# Three-body terms from Landau-level mixing

## The model and the claim

**Student:** The Coulomb interaction acts between pairs. How can it produce a term that couples three electrons?

**Lecturer:** Such a term appears when we describe one Landau level by itself and eliminate the others. Fix the model first. Electrons of charge $-e$ move on a torus pierced by $N_\phi$ flux quanta of a perpendicular field $B$. They repel through the periodic version of $e^2/(4\pi\epsilon_0\epsilon r)$, with its zero-wavevector component removed and $\epsilon$ the relative permittivity. The magnetic length and the Coulomb energy are

$$\ell=\sqrt{\frac{\hbar}{eB}},\qquad E_C=\frac{e^2}{4\pi\epsilon_0\epsilon\ell}.$$

We treat two channels. A parabolic band of mass $m^*$ has levels $\mathcal E_m=(m+\tfrac12)\hbar\Omega$, with $m\ge0$ and $\Omega=\omega_c=eB/m^*$. A Dirac band of velocity $v_F$, our model of a graphene monolayer, has $\mathcal E_m=\operatorname{sgn}(m)\sqrt{2|m|}\,\hbar\Omega$, with $m$ of either sign and $\Omega=v_F/\ell$. We keep the levels with $|m|\le M$. The mixing parameter $\kappa=E_C/\hbar\Omega$ is

$$\kappa_{\rm par}=\frac{m^*e^2\ell}{4\pi\epsilon_0\epsilon\hbar^2},\qquad \kappa_{\rm Dir}=\frac{e^2}{4\pi\epsilon_0\epsilon\hbar v_F}.\tag{1}$$

**Student:** Then a stronger field does not reduce the mixing in the Dirac band.

**Lecturer:** It does not, because $E_C$ and $\hbar\Omega$ both scale as $1/\ell$. The law $\kappa\propto B^{-1/2}$ belongs to the parabolic band.

Take one spin and valley component. One level $n$, with $|n|<M$, holds $N$ electrons; call its orbitals $i,j,k,l$ *active*. The *outer* orbitals $\mu$ are those of the filled levels below, written $h$, and of the empty levels above, written $p$. With $\Delta_\mu=\mathcal E_\mu-\mathcal E_n$ we have $\Delta_p>0$ and $\Delta_h<0$. The Hamiltonian is $H=H_0+V$, with

$$H_0=\sum_\mu\Delta_\mu c_\mu^\dagger c_\mu,\qquad V=\frac14\sum_{\alpha\beta\gamma\delta}v_{\alpha\beta\gamma\delta}\,c_\alpha^\dagger c_\beta^\dagger c_\delta c_\gamma .$$

The second sum runs over all orbitals, and $v_{\alpha\beta\gamma\delta}=\langle\alpha\beta|v|\gamma\delta\rangle-\langle\alpha\beta|v|\delta\gamma\rangle$ is the antisymmetrised Coulomb element. At fixed $N_\phi$ and torus shape, each $v$ is $E_C$ times a pure number and each $\Delta$ is $\hbar\Omega$ times a pure number.

**Student:** Reordering fermion operators changes how many there are. What counts as a three-body term?

**Lecturer:** A $k$-body operator is a normal-ordered one in the active orbitals,

$$O_k=\frac1{(k!)^2}\sum w_{i_1\dots i_k;j_1\dots j_k}\,c^\dagger_{i_1}\cdots c^\dagger_{i_k}c_{j_k}\cdots c_{j_1},\tag{2}$$

with $w$ Hermitian and antisymmetric within each group of indices. A Hermitian number-conserving operator has a unique expansion in such terms. The first claim is that, apart from a constant and a multiple of $N$,

$$H_{\rm eff}=E_C\left[V_2+\kappa\,(\delta V_2+V_3)\right]+O(\kappa^2E_C),\tag{3}$$

where $V_2$ and $\delta V_2$ are two-body, $V_3$ is three-body, and all three are independent of $\kappa$.

The second claim concerns particle-hole conjugation. This is the antiunitary map $C$ that exchanges $c_i$ and $c_i^\dagger$. Because it also conjugates coefficients, it has this form in every orthonormal basis of the level. Write $\bar O=COC^{-1}$. Let $|{\rm Pf}\rangle$ be a normalised Moore–Read Pfaffian state at $N=N_\phi/2$, and define the anti-Pfaffian as $C|{\rm Pf}\rangle$. Their difference in mean energy is

$$\delta E=E_{\rm Pf}-E_{\rm aPf}=\langle{\rm Pf}|H_{\rm eff}-\bar H_{\rm eff}|{\rm Pf}\rangle .\tag{4}$$

The claim is that through first order in $\kappa$ this difference comes from $V_3$ alone.

We need one fact about the torus. The magnetic translations commute with $H$ and act irreducibly on the $N_\phi$ orbitals of a level. By Schur's lemma, a translation-invariant one-body matrix in that level is a multiple of the identity.

## First route: a unitary transformation

**Lecturer:** Let $P$ project on the states with every $h$ full and every $p$ empty. They share one eigenvalue $E_P$ of $H_0$. Put $Q=1-P$ and $G=Q/(H_0-E_P)$, and choose the anti-Hermitian generator

$$S=GVP-PVG,\qquad [S,H_0]=-(PVQ+QVP).$$

In $e^SHe^{-S}$ the commutator $[S,H_0]$ cancels the first-order coupling between $P$ and $Q$. The second-order terms in the $P$ block are $P[S,V]P=-2PVGVP$ and $\tfrac12P[S,[S,H_0]]P=+PVGVP$. Hence

$$H_{\rm eff}=E_P+PVP-PVGVP+\dots\tag{5}$$

The term $PVP$ supplies $E_CV_2$. The next has the scale $E_C^2/\hbar\Omega=\kappa E_C$, and each further order brings another factor $\kappa$.

**Student:** But $VGV$ holds eight fermion operators. Why is there no four-body term?

**Lecturer:** Normal-order $V$ with respect to the filled levels. This gives a constant, a one-body mean field and a quartic term, so each vertex has at most four legs. The right vertex must create at least one outer particle or hole, because $G$ contains $Q$. The left vertex must remove the same ones. By Wick's theorem, if $r\ge1$ outer lines join the vertices, at most $8-2r$ active operators remain. The denominator is a number fixed by the outer lines, since active orbitals carry no energy in $H_0$.

Six active operators is therefore the maximum. It requires $r=1$ and three active legs on each vertex. The part of $V$ with that structure is

$$\sum_\mu\left(c_\mu^\dagger A_\mu+A_\mu^\dagger c_\mu\right),\qquad A_\mu=\frac12\sum_{ijk}v_{\mu ijk}\,c_i^\dagger c_kc_j .$$

For an empty orbital, $c_p^\dagger A_p$ acts first and costs $\Delta_p$. The contribution to (5) is $-A_p^\dagger A_p/\Delta_p$.

**Student:** A filled orbital cannot accept an electron. Surely the levels below drop out.

**Lecturer:** They enter in the opposite order. First $A_h^\dagger c_h$ makes a hole, at the cost $-\Delta_h$, and then $c_h^\dagger A_h$ refills it. The contribution is $+A_hA_h^\dagger/\Delta_h$. Now normal-order the active operators, marking the result by colons. Each $A$ contains three fermion operators, so ${:}AA^\dagger{:}=-{:}A^\dagger A{:}$. Filled and empty orbitals then give one formula, with a signed denominator:

$$\kappa E_C\,V_3=-\sum_\mu\frac{{:}A_\mu^\dagger A_\mu{:}}{\Delta_\mu}.\tag{6}$$

Every other second-order term, including the contractions left over from this reordering, has at most four active operators. The two-body ones define $\delta V_2$. The one-body ones are translation invariant and hence proportional to $N$. That proves (3).

**Student:** You have not yet shown that a two-body term respects the conjugation while a three-body term breaks it.

**Lecturer:** Apply $C$ to (2). It conjugates $w$ and exchanges creators with annihilators. Hermiticity restores $w$, but the creators now stand on the right. Moving $k$ creators past $k$ annihilators gives $(-1)^{k^2}=(-1)^k$, together with contractions. There are $\binom kr^2r!$ ways to make $r$ contractions, each with the sign $(-1)^{k-r}$. Since $\binom kr^2r!/(k!)^2=1/[r!\,((k-r)!)^2]$, we get

$$\bar O_k=\sum_{r=0}^k(-1)^{k-r}\,O_k^{(r)}.\tag{7}$$

Here $O_k^{(r)}$ is the $(k-r)$-body operator whose coefficient is $w$ traced over $r$ index pairs and divided by $r!$.

For $k=2$, the partial trace $\sum_jw_{ij;kj}$ is translation invariant, so it equals $u\,\delta_{ik}$ for some number $u$. The constant is then $uN_\phi/2$, and

$$\bar O_2=O_2-u\left(N-\tfrac12N_\phi\right).$$

At half filling both $V_2$ and $\delta V_2$ are unchanged. So is a multiple of $N$, because $N$ goes to $N_\phi-N$.

For $k=3$, write $U_2$, $U_1$ and $U_0$ for the terms of $V_3$ with one, two and three contractions. Then

$$\bar V_3=-V_3+U_2-U_1+U_0 .\tag{8}$$

The matrix of $U_1$ is $\tfrac12\sum_{jl}w_{ijl;kjl}$, and $U_0=\tfrac16\sum_{ijl}w_{ijl;ijl}$. That matrix has trace $3U_0$, so Schur's lemma gives $U_1=3U_0N/N_\phi$. At half filling this is $\tfrac32U_0$, and (4) becomes

$$\delta E=\kappa E_C\,\langle{\rm Pf}|\,2V_3-U_2+\tfrac12U_0\,|{\rm Pf}\rangle+O(\kappa^2E_C).\tag{9}$$

**Student:** There is a two-body operator in your answer, although two-body terms were supposed to cancel.

**Lecturer:** The operator $U_2$ is a partial trace of $V_3$ and vanishes with it. Neither $V_2$ nor $\delta V_2$ appears in (9). The expectation value contains no $\kappa$, so the splitting is linear in $\kappa$ whenever that expectation value is nonzero. Its sign decides which of the two states is lower at small $\kappa$.

## Second route: energies of determinants

**Student:** The sign for the filled levels came out of operator ordering. Can you get it by counting allowed transitions, without the transformation and without Wick's theorem?

**Lecturer:** Yes, by a variational argument. Take a normalised state $\Psi$ with all lower levels full and all higher ones empty. Admix the determinants $D'$ that contain outer particles or holes, with amplitudes $t_{D'}$ of order $\kappa$. Call their excitation energies $\Delta_{D'}>0$. Through second order, the energy measured from the unperturbed value is

$$\langle\Psi|V|\Psi\rangle+\sum_{D'}\left[\Delta_{D'}|t_{D'}|^2+2\operatorname{Re}\left(t_{D'}^*\langle D'|V|\Psi\rangle\right)\right].$$

Completing each square gives $t_{D'}=-\langle D'|V|\Psi\rangle/\Delta_{D'}$ and the minimum

$$E(\Psi)=\langle\Psi|V|\Psi\rangle-\sum_{D'}\frac{|\langle D'|V|\Psi\rangle|^2}{\Delta_{D'}}.\tag{10}$$

This is a Hermitian form in $\Psi$, so it defines an operator $H_{\rm eff}$ in the active level. We shall evaluate it on single Slater determinants $D$, with occupations $\rho_i=0$ or $1$.

**Student:** That gives diagonal elements. The Pfaffian is a superposition of determinants, so you need the off-diagonal ones too.

**Lecturer:** They follow if we allow every orthonormal basis. A general determinant of $k$ active electrons is

$$|D(Z)\rangle=\prod_{s=1}^k\Big(\sum_iZ_{is}c_i^\dagger\Big)|0\rangle ,$$

where $|0\rangle$ has the active level empty and $Z$ is a complex matrix. Let $O$ be a number-conserving operator, as $H_{\rm eff}$ is. The quantity $\langle D(Z)|O|D(Z)\rangle$ is a polynomial in $Z$ and $Z^*$. If it vanishes for all $Z$, all its coefficients vanish, and it stays zero when $Z^*$ is replaced by an independent matrix. Then $O$ has no element between any two determinants of $k$ electrons, and if this holds for every $k$, $O=0$. A number-conserving operator is thus fixed by its expectation values in all determinants.

Next, $E(D)$ is a polynomial in the $\rho_i$, linear in each because $\rho_i^2=\rho_i$. By (2), the coefficient of a product of $k$ distinct occupations is the diagonal element of the $k$-body part in those $k$ orbitals. If the polynomial has degree at most three in every basis, all parts with $k\ge4$ vanish, and the cubic coefficients fix the three-body part.

**Student:** Then show me that the degree is three.

**Lecturer:** The first term of (10) is quadratic in the occupations. For the second, the Slater–Condon rules say that $V$ moves one or two electrons. A single move between $i$ and $\mu$ has an amplitude of modulus $|g_{\mu i}|$, where

$$g_{\mu i}=\sum_hv_{\mu hih}+\sum_jv_{\mu jij}\,\rho_j .$$

A double move has a single element $v$ as its amplitude. The Pauli principle requires each starting orbital to be full and each final orbital to be empty. The moves that involve one outer orbital contribute as follows, with each pair $i,j$ counted once.

| Move | Contribution to $E(D)$ |
|---|---|
| $i\to p$ | $-\rho_i\,\lvert g_{pi}\rvert^2/\Delta_p$ |
| $h\to i$ | $+(1-\rho_i)\,\lvert g_{hi}\rvert^2/\Delta_h$ |
| $ij\to pk$ | $-\rho_i\rho_j(1-\rho_k)\,\lvert v_{pkij}\rvert^2/\Delta_p$ |
| $hk\to ij$ | $+\rho_k(1-\rho_i)(1-\rho_j)\,\lvert v_{hkij}\rvert^2/\Delta_h$ |

The move $h\to p$ has an amplitude linear in the occupations, so its contribution is at most quadratic. Double moves with two or more outer orbitals carry at most two occupation factors. The degree is therefore at most three, and the cubic terms all stand in the table.

In the first two rows the cubic part has the same form, $-\rho_i|\sum_jv_{\mu jij}\rho_j|^2/\Delta_\mu$. In the last two it also has one form, $+\rho_i\rho_j\rho_k|v_{\mu kij}|^2/\Delta_\mu$. For three distinct orbitals the coefficient of $\rho_i\rho_j\rho_k$ is

$$W_{ijk}=-\sum_\mu\frac1{\Delta_\mu}\sum_{\rm cyc}\left[2\operatorname{Re}\left(v_{\mu jij}^*v_{\mu kik}\right)-|v_{\mu kij}|^2\right],\tag{11}$$

where the inner sum runs over the three cyclic orders of $i,j,k$. The signed denominator has come from the Pauli factors. All second-order coefficients scale as $E_C^2/\hbar\Omega=\kappa E_C$, and Schur's lemma makes the one-body part a multiple of $N$. This proves (3) again.

**Student:** And the splitting, without the contraction formula (7)?

**Lecturer:** Conjugation turns $D$ into the complementary determinant $\bar D$, with occupations $1-\rho_i$. In the variables $s_i=\rho_i-\tfrac12$ it reverses every sign. Expand

$$E(D)=\lambda_0+\sum_i\lambda_is_i+\sum_{i<j}\lambda_{ij}s_is_j+\sum_{i<j<k}W_{ijk}s_is_js_k .$$

The shift by $\tfrac12$ leaves the cubic coefficients as they were. The even terms cancel in $E(D)-E(\bar D)$. To find $\lambda_i$, multiply by $s_i$ and sum over all $2^{N_\phi}$ occupation patterns:

$$\lambda_i=2^{2-N_\phi}\operatorname{Tr}\left[H_{\rm eff}\left(c_i^\dagger c_i-\tfrac12\right)\right].$$

This is a diagonal element of the translation-invariant matrix obtained by putting $c_i^\dagger c_j-\tfrac12\delta_{ij}$ in the trace. All $\lambda_i$ are therefore equal. At half filling $\sum_is_i=0$, so the linear term drops out and

$$E(D)-E(\bar D)=2\sum_{i<j<k}W_{ijk}\,s_is_js_k .\tag{12}$$

The left side is the expectation value of $H_{\rm eff}-\bar H_{\rm eff}$, and (12) holds for every half-filled determinant in every basis. It therefore fixes that operator at half filling. The operator is linear in $W$, so it is proportional to $\kappa E_C$ and vanishes if $V_3$ does. The same follows for its expectation value (4).

**Student:** Equations (6) and (11) do not look alike, and neither do (9) and (12).

**Lecturer:** Write $A_\mu=\sum_lc_l^\dagger b_l$, with $b_l=\tfrac12\sum_{jk}v_{\mu ljk}c_kc_j$. Then ${:}A_\mu^\dagger A_\mu{:}=A_\mu^\dagger A_\mu-\sum_lb_l^\dagger b_l$. In the three-electron determinant $|ijk\rangle$, the terms with $l$ outside the triple cancel between the two pieces. What remains is

$$\sum_{\rm cyc}\left[|v_{\mu jij}+v_{\mu kik}|^2-|v_{\mu jij}|^2-|v_{\mu kik}|^2-|v_{\mu kij}|^2\right],$$

which is the inner sum of (11). For the splitting, multiply out $2s_is_js_k$ in the occupations. The right side of (12) becomes $\kappa E_C$ times the expectation value of $2V_3-U_2+\tfrac12U_1-\tfrac14U_0$. With $U_1=\tfrac32U_0$ this is the operator in (9).

## The zero level of the Dirac band

**Student:** With signed denominators the sum could cancel. Does it?

**Lecturer:** It does for $n=0$ in the Dirac band. Let $a$ be the lowering operator of the cyclotron motion, with number states $|m\rangle$. The one-electron Hamiltonian is

$$h_{\rm Dir}=\sqrt2\,\hbar\Omega\begin{pmatrix}0&a\\a^\dagger&0\end{pmatrix}.$$

Its eigenvectors, for $m\ge1$ and with the guiding-centre label left out, are

$$\psi_0=\begin{pmatrix}0\\|0\rangle\end{pmatrix},\qquad\psi_{\pm m}=\frac1{\sqrt2}\begin{pmatrix}\pm|m-1\rangle\\|m\rangle\end{pmatrix},$$

with energies $0$ and $\pm\sqrt{2m}\,\hbar\Omega$. We take the interaction to act as the identity on the spinor index. In $v_{\mu ijk}$ the outer spinor is then multiplied into a zero-level spinor, whose upper component vanishes. The sign that distinguishes $+m$ from $-m$ drops out.

So the two orbitals in levels $\pm m$ with the same guiding-centre label have equal $v_{\mu ijk}$ and opposite $\Delta_\mu$. The cutoff $|m|\le M$ keeps both. They cancel pairwise in (6), and likewise in (11):

$$V_3=0,\qquad\delta E=O(\kappa^2E_C)\qquad\text{for }n=0.$$

**Student:** Both virtual processes lower the energy. How can they cancel?

**Lecturer:** Their three-body parts cancel. Together the two orbitals contribute $-(A^\dagger A+AA^\dagger)/|\Delta|$, which has no positive eigenvalue. The anticommutator has no six-operator part, so it goes into $\delta V_2$ and the lower terms. These shift the Pfaffian and the anti-Pfaffian equally.

## A case in which the term survives

**Student:** Perhaps it cancels in every level, and (3) holds with $V_3=0$.

**Lecturer:** One nonzero $W_{ijk}$ rules that out. Put three active orbitals, with Gaussian guiding-centre states, at the corners of an equilateral triangle of side $d$. Let $d$ be much larger than $\ell$ and much smaller than the torus, and work to leading order in $\ell/d$.

The element $v_{\mu kij}$ and the exchange part of $v_{\mu jij}$ contain a product of two different packets, which falls as a Gaussian in $d/\ell$. The direct part of $v_{\mu jij}$ is the element of the potential of packet $j$ between $i$ and $\mu$. Expand that potential about corner $i$. The constant drops out by orthogonality, and the linear term gives $-\mathbf F_{ij}\cdot\langle\mu|\boldsymbol\eta|i\rangle$. Here $\mathbf F_{ij}$ is the Coulomb force, of magnitude $E_C\ell/d^2$, and $\boldsymbol\eta$ is the cyclotron coordinate, the part of the position that changes the level.

Choose the axes so that $\eta_x=\ell(a+a^\dagger)/\sqrt2$. Rotational symmetry reduces (11) to

$$W_{ijk}=-2\chi\sum_{\rm cyc}\mathbf F_{ij}\cdot\mathbf F_{ik},\qquad\chi=\sum_{m\ne n}\frac{|\langle m|\eta_x|n\rangle|^2}{\mathcal E_m-\mathcal E_n},$$

with the elements taken between Landau levels. The two forces at each corner meet at the angle $\pi/3$, so $W_{ijk}=-3\chi E_C^2\ell^2/d^4$.

In the parabolic band the levels $n\pm1$ give $\chi=\ell^2[(n+1)-n]/2\hbar\Omega=\ell^2/2\hbar\Omega$.

In the Dirac band take $n\ge1$, and put $\alpha=\sqrt{n+1}$, $\beta=\sqrt n$ and $\gamma=\sqrt{n-1}$. The elements of $a+a^\dagger$ to the levels $\pm(n+1)$ are $(\alpha\pm\beta)/2$, and those to $\pm(n-1)$ are $(\beta\pm\gamma)/2$. The denominators are $\pm\alpha-\beta$ and $\pm\gamma-\beta$, in units of $\sqrt2\,\hbar\Omega$. For $n=1$ the last two terms add up to the contribution of the single zero level. Using $\alpha^2-\beta^2=\beta^2-\gamma^2=1$,

$$\chi=\frac{\ell^2}{8\sqrt2\,\hbar\Omega}\left[(\alpha+\beta)^3-(\alpha-\beta)^3-(\beta+\gamma)^3-(\beta-\gamma)^3\right]=\frac{3\sqrt n\,\ell^2}{2\sqrt2\,\hbar\Omega}.$$

The three-body energies of the triangle are therefore

$$W_{\rm par}=-\frac32\,\kappa E_C\left(\frac\ell d\right)^4,\qquad W_{\rm Dir}=-\frac{9\sqrt n}{2\sqrt2}\,\kappa E_C\left(\frac\ell d\right)^4.$$

So $V_3$ is nonzero in every parabolic level and in the Dirac levels with $n\ge1$.

**Student:** How large is the scale $\kappa E_C$, and how does it depend on the field?

**Lecturer:** Take model channels with the assumed values $\epsilon$ = 12, $m^*/m_e$ = 0.05 and $v_F$ = 10⁶ m/s, where $m_e$ is the electron mass. Equation (1) gives $\kappa_{\rm Dir}$ = 2.2$/\epsilon$, and the two models have these values.

| Quantity | $B$ = 10 T | $B$ = 40 T |
|---|---|---|
| $\ell$ (nm) | 8.11 | 4.06 |
| $E_C$ (meV) | 14.8 | 29.6 |
| $\kappa_{\rm par}$ | 0.639 | 0.319 |
| $\kappa_{\rm Dir}$ | 0.182 | 0.182 |
| $\kappa_{\rm par}E_C$ (meV) | 9.45 | 9.45 |
| $\kappa_{\rm Dir}E_C$ (meV) | 2.70 | 5.39 |

At fixed $N_\phi$, $M$ and torus shape, the first-order splitting is a pure number times $\kappa E_C$. It is independent of $B$ in the parabolic band and proportional to $\sqrt B$ in the Dirac band. For the Dirac level $n=0$ the pure number is zero.

The three-body energy of the triangle, plotted as $-W_{ijk}(d/\ell)^4$ to leading order in $\kappa$ and $\ell/d$, follows the same field laws; the curves use $\epsilon$ = 12, $m^*/m_e$ = 0.05 and $v_F$ = 10⁶ m/s. All parabolic levels share the constant value 14.2 meV, while the Dirac levels with $n\ge1$ rise as $\sqrt{nB}$. In the Dirac level $n=0$ the filled and empty levels cancel, and the energy is zero at every field.

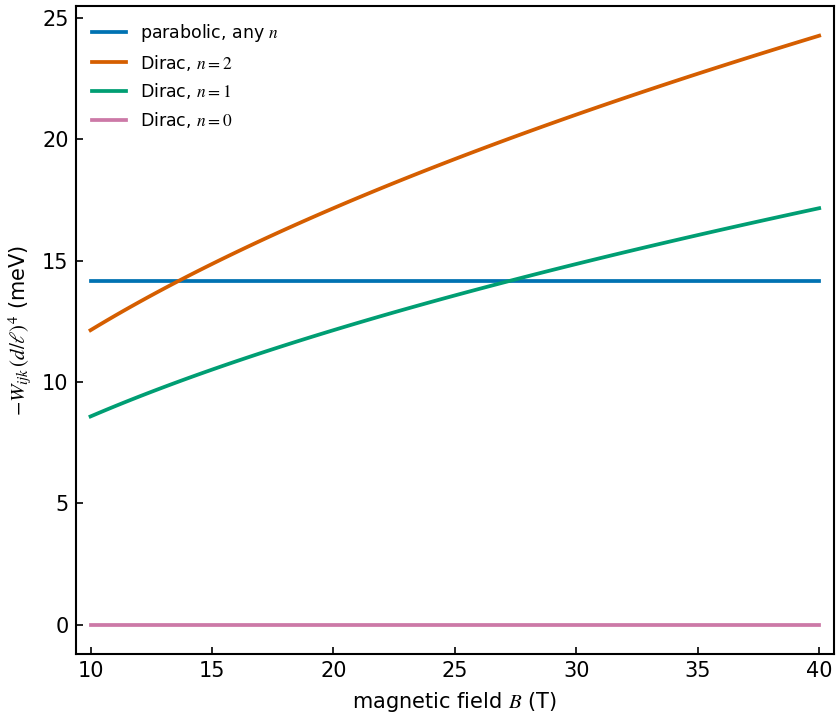

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** Both start from degenerate Landau levels, a pair interaction, and levels other than $n$ that are completely full or empty before mixing. Both expand in $\kappa$ at fixed $N_\phi$ and $M$, so their results are statements about the coefficients of that expansion. Both use translation invariance and half filling to remove the one-body terms from the splitting. Of the Pfaffian they use two properties: it is half filled, and it does not depend on $\kappa$. The result therefore holds for any such state and its conjugate.

**Student:** And where do they differ?

**Lecturer:** The first route needs $H_0-E_P$ to be invertible outside the $P$ space; it does not use the sign of the excitation energies. It needs the filled levels to form a determinant, so that Wick's theorem applies, and it needs the Hermiticity of $w$ to derive (7). It delivers $V_3$ directly as an operator.

The second route needs positive excitation energies, so that (10) is a minimum. It uses the Slater–Condon rules, which require orthonormal orbitals and an interaction between pairs. It must hold in every basis of the active level, because that is how diagonal elements determine the operator. It also uses (10) at every $N$, in the trace that gives $\lambda_i$.

**Student:** You kept one spin and valley component. Would further components spoil the zero in the Dirac band?

**Lecturer:** Not if each of them has its levels completely full or empty and the interaction conserves the component of each electron. Their orbitals then join the outer ones. A vertex with three active legs has its fourth leg in the active component, so (6) and (11) are unchanged, and the added components enter through $\delta V_2$ and the lower terms.

The vanishing of $V_3$ at $n=0$ rests on four further premises: a spectrum and cutoff symmetric about that level, a zero-level spinor with one nonzero component, levels $\pm m$ whose spinors agree in that component, and an interaction that acts as the identity on the spinor index. Under them the Pfaffian and the anti-Pfaffian have equal mean energy through first order in $\kappa$, at every field.